# Dispersity under active-dormant exchange: which chains does the formula count?

## The model and its conventions

In copper-mediated polymerization of methyl acrylate, a copper(I) complex takes the halogen from a dormant chain and frees a radical. The resulting copper(II) halide complex, the deactivator D, gives the halogen back. The process starts from an alkyl halide RX, the initial transfer agent, at concentration $[\mathrm I]_0$.

The model rests on these premises:

- The reactor is a batch at constant volume, without termination and without new chains from another source.
- Each dormant species is activated with the constant frequency $\alpha$. Each radical is deactivated with the constant frequency $\beta=k_{\mathrm{deact}}[\mathrm D]$.
- RX and its radical react with the same rate constants as longer chains.
- The active fraction $\varphi=\alpha/(\alpha+\beta)$ is small compared with 1 and with the exchange parameter $C$ defined below.

Chain length $n$ counts monomer units, and end groups carry no weight. With $x$ the monomer conversion, define

$$r=\frac{[\mathrm M]_0}{[\mathrm I]_0},\qquad C=\frac{k_{\mathrm{deact}}[\mathrm D]}{k_p[\mathrm I]_0},\qquad \nu(x)=\frac{k_p[\mathrm M]}{\beta}=\frac{r(1-x)}{C}.$$

Here $\nu$ is the mean number of units added in one active period.

The model batch has $[\mathrm M]_0=$ 4000 mol/m³, $[\mathrm I]_0=$ 20 mol/m³ and $[\mathrm D]=$ 0.08 mol/m³. The rate constants are assumed: $k_p=$ 20 m³/(mol s) and $k_{\mathrm{deact}}=$ 10000 m³/(mol s). They give $r=$ 200 and $C=$ 2. The deactivator level is low in the sense that an active period at the start adds 100 units on average.

**Task.** Find the dispersity $X_w/X_n$ of the polymer, meaning all chains with $n\ge1$, at $x=$ 0.3.

## An attempt that is wrong

**This attempt contains an error and its answer is wrong. Look for the faulty line as you read.**

1. For exchanging chains without termination,
$$\frac{X_w}{X_n}=1+\frac1{X_n}+\frac{2/x-1}{C}.$$
2. Every RX molecule has become a polymer chain, so the polymer has the number concentration $[\mathrm I]_0$.
3. Hence $X_n=[\mathrm M]_0x/[\mathrm I]_0=rx=$ 60.
4. The polymer therefore has $X_w/X_n=$ 3.85. **(Wrong answer.)**

> **Stop and predict.** Compare the claimed $X_n$ with the number of units that a chain gains in one active period. What should the comparison show?

## The symptom

During one active period, the next event is either the addition of a unit, with probability $\nu/(1+\nu)$, or deactivation, with probability $1/(1+\nu)$. The number of added units is therefore geometrically distributed. Its mean is $\nu$ over all active periods, and $1+\nu$ over those that add at least one unit.

Every polymer chain has had at least one such productive period. Since $\nu$ falls as monomer is consumed, the mean length of the polymer at conversion $x$ cannot be less than $1+\nu(x)$.

At $x=$ 0.3 this lower bound is 71. The attempt claims 60, which is less. Its average polymer chain is shorter than the average product of a single productive period, which is impossible.

## The faulty line

> **Stop and predict.** The claimed $X_n$ is too small. Is the amount of polymerized monomer wrong, or the number of chains?

The polymerized monomer, $[\mathrm M]_0x$, follows from the mass balance. The number of chains is wrong, so **line 2 is the faulty line**. Some RX has not yet added a unit. It belongs to the $[\mathrm I]_0$ molecules, but it is not polymer.

The formula in line 1 needs a closer look too: which population does it describe? The moments give the answer.

## The mended derivation

### Step 1: moments of the whole population

Let $A_n$ and $Q_n$ be the concentrations of active and dormant chains with $n$ units, with $n=0$ included. Then

$$\frac{dA_n}{dt}=\alpha Q_n-\beta A_n+k_p[\mathrm M](A_{n-1}-A_n),\qquad \frac{dQ_n}{dt}=-\alpha Q_n+\beta A_n,$$

with $A_{-1}=0$. Define $\lambda_k=\sum_n n^kA_n$ for the active chains and $\mu_k=\sum_n n^k(A_n+Q_n)$ for all chains. Summation gives

$$\frac{d\mu_0}{dt}=0,\qquad \frac{d\mu_1}{dt}=k_p[\mathrm M]\lambda_0,\qquad \frac{d\mu_2}{dt}=k_p[\mathrm M](\lambda_0+2\lambda_1).$$

> **Stop and predict.** What is still missing before $\mu_2$ can be integrated?

The first active moment $\lambda_1$ is missing. It obeys

$$\frac{d\lambda_1}{dt}=\alpha\mu_1-(\alpha+\beta)\lambda_1+k_p[\mathrm M]\lambda_0.$$

Take $\lambda_0=\varphi[\mathrm I]_0$ as stationary and set the left side to zero. For small $\varphi$, $\alpha+\beta$ may be replaced by $\beta$ in the last term, so

$$\lambda_1=\lambda_0\left(\frac{\mu_1}{[\mathrm I]_0}+\nu\right).$$

The derivative of this expression is $k_p[\mathrm M]\lambda_0(\varphi-\varphi/C)$. It is small beside the retained term $k_p[\mathrm M]\lambda_0$, because $\varphi$ is small compared with 1 and with $C$.

Now use conversion as the variable. From $k_p[\mathrm M]\lambda_0\,dt=[\mathrm M]_0\,dx$ follow $\mu_1=[\mathrm M]_0x$ and

$$\frac{d\mu_2}{dx}=[\mathrm M]_0\left[1+2rx+\frac{2r(1-x)}{C}\right].$$

Integration from $\mu_2=0$ at $x=0$ gives

$$\mu_2=[\mathrm M]_0\left[x+rx^2+\frac{r(2x-x^2)}{C}\right].$$

With $X_n=\mu_1/\mu_0$ and $X_w=\mu_2/\mu_1$, the result is

$$\left(\frac{X_w}{X_n}\right)_{\text{all}}=\frac{\mu_2\mu_0}{\mu_1^2}=1+\frac1{rx}+\frac{2/x-1}{C}.$$

This is the formula of line 1, now with its population stated. It counts all $[\mathrm I]_0$ molecules, including those with $n=0$.

As a check on the stationary step, the moment equations were also solved with $d\lambda_1/dt$ kept, for an assumed active fraction $\varphi=$ 10⁻⁵. At $x=$ 0.3 they give 3.8499, and the formula gives 3.8500.

The same derivation covers degenerative transfer, in which a radical and a dormant chain swap roles with rate constant $k_{\mathrm{ex}}$. There $\alpha=k_{\mathrm{ex}}\lambda_0$ and, for small $\varphi$, $\beta=k_{\mathrm{ex}}[\mathrm I]_0$. Hence $C=k_{\mathrm{ex}}/k_p$.

### Step 2: molecules that have no monomer unit

Let $p_0=(A_0+Q_0)/[\mathrm I]_0$ be the fraction of molecules with $n=0$.

> **Stop and predict.** Does each activation of RX produce a polymer chain?

It does not: the radical may be deactivated before it adds a unit. An activation is productive with probability $\nu/(1+\nu)$. For small $\varphi$, nearly all molecules with $n=0$ are dormant, so

$$\frac{dp_0}{dt}=-\alpha\,\frac{\nu}{1+\nu}\,p_0.$$

The conversion grows as $dx/dt=k_p\lambda_0(1-x)=\alpha(1-x)/C$, again for small $\varphi$. Division of the two rates gives

$$\frac{d\ln p_0}{dx}=-\frac{r}{1+\nu}=-\frac{rC}{C+r(1-x)}.$$

With $p_0=1$ at $x=0$,

$$p_0(x)=\left[\frac{C+r(1-x)}{C+r}\right]^C.$$

### Step 3: moments of the polymer alone

> **Stop and predict.** Remove the molecules with $n=0$ from the sums. Which of $\mu_0$, $\mu_1$ and $\mu_2$ change?

Only $\mu_0$ changes, because a molecule with $n=0$ contributes nothing to $\sum n$ or $\sum n^2$. The number concentration of polymer is $(1-p_0)[\mathrm I]_0$. This replaces line 2, and line 3 becomes

$$X_{n,\text{pol}}=\frac{rx}{1-p_0}.$$

The weight average $X_w=\mu_2/\mu_1$ is unchanged. The dispersity of the polymer is therefore

$$\boxed{\left(\frac{X_w}{X_n}\right)_{\text{pol}}=(1-p_0)\left[1+\frac1{rx}+\frac{2/x-1}{C}\right]}$$

In the bracket, $rx$ remains the mean over all molecules. Replacing it there by $X_{n,\text{pol}}$ would introduce a new error.

### Step 4: test the start of the reaction

> **Stop and predict.** The bracket diverges as $x\to0$. Should the dispersity of the first polymer diverge as well?

The first polymer chains have each had one productive period. Their lengths follow a geometric distribution that starts at $n=1$ and has mean $1+\nu_0$, with $\nu_0=r/C$. Such a distribution has

$$\frac{X_w}{X_n}=2-\frac1{1+\nu_0}=\frac{1+2\nu_0}{1+\nu_0},$$

which is finite and below 2. The boxed result has the same limit: for small $x$, $1-p_0$ tends to $rx/(1+\nu_0)$, while the bracket grows as $(1+2\nu_0)/(rx)$. The product is the expression above.

## The size of the error

At $x=$ 0.3, a fraction $p_0=$ 0.494 of the initial molecules still has no monomer unit. The corrected values are:

- $X_{n,\text{pol}}=$ 119, instead of 60. This satisfies the lower bound of 71.
- $(X_w/X_n)_{\text{pol}}=$ 1.95, instead of 3.85.

The attempt overstates the dispersity by the factor $1/(1-p_0)=$ 1.98, and it understates $X_n$ by the same factor.

> **Stop and predict.** Does the error grow or shrink as conversion rises?

| $x$ | $p_0$ | Formula for all molecules | Polymer alone |
|---:|---:|---:|---:|
| 0.1 | 0.812 | 10.6 | 1.99 |
| 0.3 | 0.494 | 3.85 | 1.95 |
| 0.6 | 0.165 | 2.17 | 1.82 |
| 0.9 | 0.0119 | 1.62 | 1.60 |

The error shrinks, because $p_0$ falls with conversion. The polymer value lies below the formula's value by the fraction $p_0$. If this fraction may be at most $\delta$, solving $p_0=\delta$ gives the conversion from which line 1 may be applied to the polymer:

$$x_\delta=1-\frac{(C+r)\,\delta^{1/C}-C}{r}.$$

For a tolerance $\delta=$ 0.05, the model batch must reach $x_\delta=$ 0.784.

The dispersity of all molecules is compared with that of the polymer alone in the figure, as a function of conversion at fixed $r=$ 200 and $C=$ 2. The curve for all molecules falls steeply from high values, while the polymer curve stays below 2 throughout. The two draw together as RX is used up, and beyond the vertical line at $x_\delta$ they differ by less than the tolerance $\delta=$ 0.05, taken as a fraction of the upper curve.

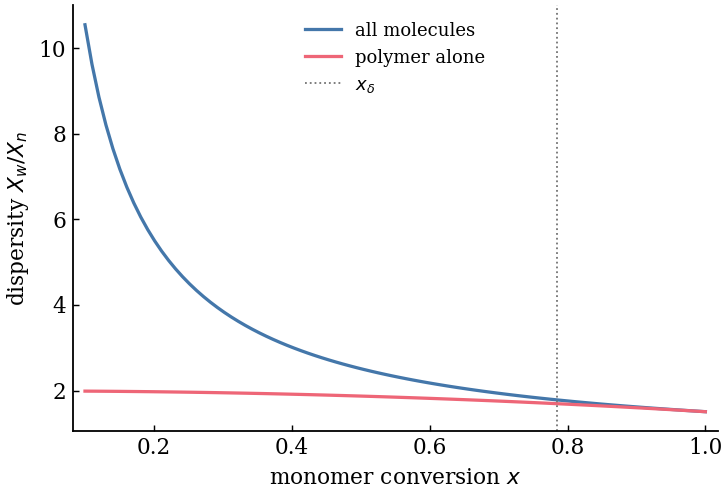

## One more prediction

> **Stop and predict.** Reduce the deactivator until $C=1$. How does the dispersity of the polymer now change with conversion?

For $C=1$, the two factors are

$$1-p_0=\frac{rx}{1+r},\qquad 1+\frac1{rx}+\frac2x-1=\frac{1+2r}{rx}.$$

Their product is

$$\left(\frac{X_w}{X_n}\right)_{\text{pol}}=\frac{1+2r}{1+r}.$$

The conversion cancels, so the dispersity of the polymer stays constant. The formula for all molecules falls as $1/x$ in the same batch. That whole fall comes from the conversion of RX into polymer.